\textbf{Question.} After an ion strike, holes flow through the p-body under the source of a SiC MOSFET and can turn on the parasitic npn transistor. How does this threshold for single-event burnout scale, and does the more complete acceptor ionisation at $450$~K raise it?

\textbf{Answer.} Take emitter turn-on, at body potential $V_{be}$, as the burnout criterion. Model the body as an ohmic strip $0<x<L$ of sheet resistance $R_s$ beneath a grounded source, steady and invariant along the cell stripe. Holes enter at density $J$ over $L-w<x<L$. All leave through a grounded contact at $x=0$, with resistance--width product $R_c$.

\textbf{Dimensions.} Six quantities built from voltage, current and length form three groups:
\begin{equation}
\frac{JR_sL^2}{V_{be}},\qquad s=\frac{w}{L},\qquad r=\frac{R_c}{R_sL}.
\end{equation}
The current per width flowing toward the contact is $J\min(w,L-x)$, so the potential peaks at the closed end:
\begin{equation}
V(L)=JwR_c+R_sJ\int_0^L\min(w,L-x)\,dx=Jw\left[R_c+R_s\left(L-\frac w2\right)\right].
\end{equation}
Setting $V(L)=V_{be}$ gives
\begin{equation}
J_{\rm th}=\frac{J_0}{s(2-s+2r)},\qquad \boxed{J_0=\frac{2V_{be}}{R_sL^2}}.
\end{equation}
Thus $J_0$ is the threshold for uniform injection and an ideal contact.

\textbf{Contact.} For $s=1$,
\begin{equation}
\frac{J_{\rm th}}{J_0}=\begin{cases}1-2r+\dots,& r\ll1,\\ \frac{1}{2r}\left(1-\frac{1}{2r}+\dots\right),& r\gg1.\end{cases}
\end{equation}
The leading terms cross at $r=1/2$: below $L_c=2R_c/R_s$, the $L^{-2}$ scaling gives way to $L^{-1}$.

\textbf{Injection width.} For $r=0$,
\begin{equation}
\frac{J_{\rm th}}{J_0}=\begin{cases}1+(1-s)^2+\dots,& 1-s\ll1,\\ \frac{1}{2s}\left(1+\frac s2+\dots\right),& s\ll1.\end{cases}
\end{equation}
The crossover is $s=1/2$. Narrow injection triggers at a current per width $J_{\rm th}w\to V_{be}/(R_sL)$, half the uniform value $J_0L$.

\textbf{Ionisation.} Assume uncompensated acceptors of density $N$, depth $E_A$ and degeneracy $g$, with nondegenerate holes at their equilibrium density $fN$. For thickness $d$, mobility $\mu$ and elementary charge $q$, $R_s=1/(q\mu fNd)$. With valence-band effective density of states $N_v$, mass action gives
\begin{equation}
\frac{1-f}{f^2}=u\equiv\frac{gN}{N_v}e^{E_A/k_BT},
\end{equation}
hence
\begin{equation}
f=\frac{2}{1+\sqrt{1+4u}}=\begin{cases}1-u+\dots,& u\ll1,\\ u^{-1/2}\left(1-\frac{1}{2\sqrt u}+\dots\right),& u\gg1.\end{cases}
\end{equation}
At fixed $\mu$ and $V_{be}$, $J_0\propto N$ therefore crosses over to $J_0\propto\sqrt N$ at $u=1$.

\textbf{Temperature.} Assume $N_v\propto T^{3/2}$, $\mu\propto T^{-m}$ with $m>0$, and a constant gap $E_g$. Let turn-on occur when the junction's electron current, $J_*e^{(qV-E_g)/k_BT}$, reaches $J_*e^{-\Lambda}$, with assumed constant $\Lambda>0$. Then $qV_{be}=E_g-\Lambda k_BT$, taken positive. Since $d\ln f/d\ln u=-(1-f)/(2-f)$,
\begin{equation}
\frac{d\ln J_0}{d\ln T}=\frac{1-f}{2-f}\left(\frac32+\frac{E_A}{k_BT}\right)-m-\frac{\Lambda k_BT}{qV_{be}}.
\end{equation}
This slope starts as $E_A/(2k_BT)$ at low temperature, decreases monotonically and turns negative, so $J_0$ has a single maximum.

\textbf{Numbers.} Use the compiled 4H-SiC gap, $3.26$~eV (Deguchi 2016, temperature unstated). The assumed model parameters are $L=2\,\mu\mathrm{m}$, $d=0.5\,\mu\mathrm{m}$, $N=10^{18}\,\mathrm{cm^{-3}}$, $E_A=0.2$~eV, $g=4$, $m=2.5$, $\Lambda=12$ and, at $300$~K, $N_v=3 \times 10^{19}\,\mathrm{cm^{-3}}$ and $\mu=100\,\mathrm{cm^2/(V\,s)}$.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $u$ & $f$ & $V_{be}$ (V) & $R_s$ ($\Omega$) & $J_0$ ($\mathrm{A/cm^2}$)\\
\hline
$300$ & $305$ & $0.0556$ & $2.95$ & $2.24 \times 10^{4}$ & $6570$\\
$450$ & $12.6$ & $0.245$ & $2.79$ & $1.41 \times 10^{4}$ & $9940$
\end{tabular}
\end{center}

At $450$~K the model remains on the $\sqrt N$ side of the crossover $N=7.93 \times 10^{16}\,\mathrm{cm^{-3}}$. An assumed $R_c=1\,\Omega\,\mathrm{cm}$ gives $L_c=1.42\,\mu\mathrm{m}$ and lowers the uniform threshold to $5810\,\mathrm{A/cm^2}$.

With an ideal contact, ionisation outweighs the falling mobility and turn-on voltage: the model's threshold at $450$~K is $1.51$ times that at $300$~K. Its logarithmic slope has dropped to $0.20$, and it peaks at $473$~K, beyond which heating lowers it.

The threshold $J_0$ climbs to a broad maximum and then declines, whereas with $f$ frozen at its 300 K value of 0.0556 it only falls: the rise comes entirely from ionisation. The curves show the threshold against temperature for uniform injection, with $N=10^{18}\,\mathrm{cm^{-3}}$, $L=2\,\mu\mathrm{m}$ and the other parameters as above. The contact with $R_c=1\,\Omega\,\mathrm{cm}$, held constant, lowers the threshold at every temperature and flattens the peak.

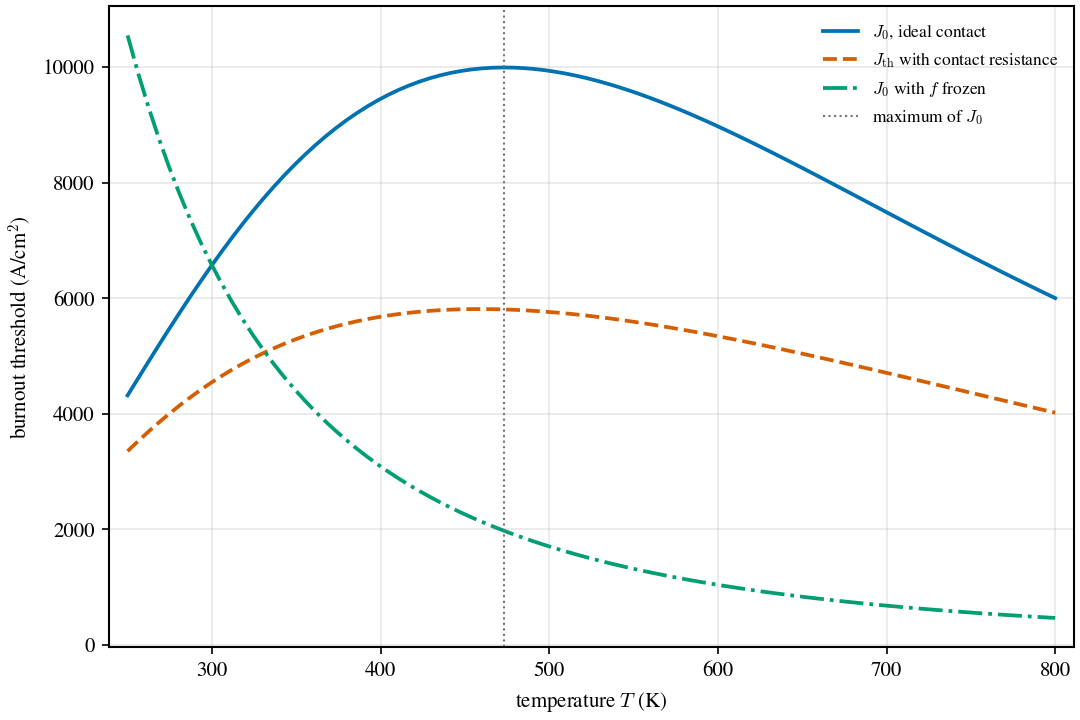

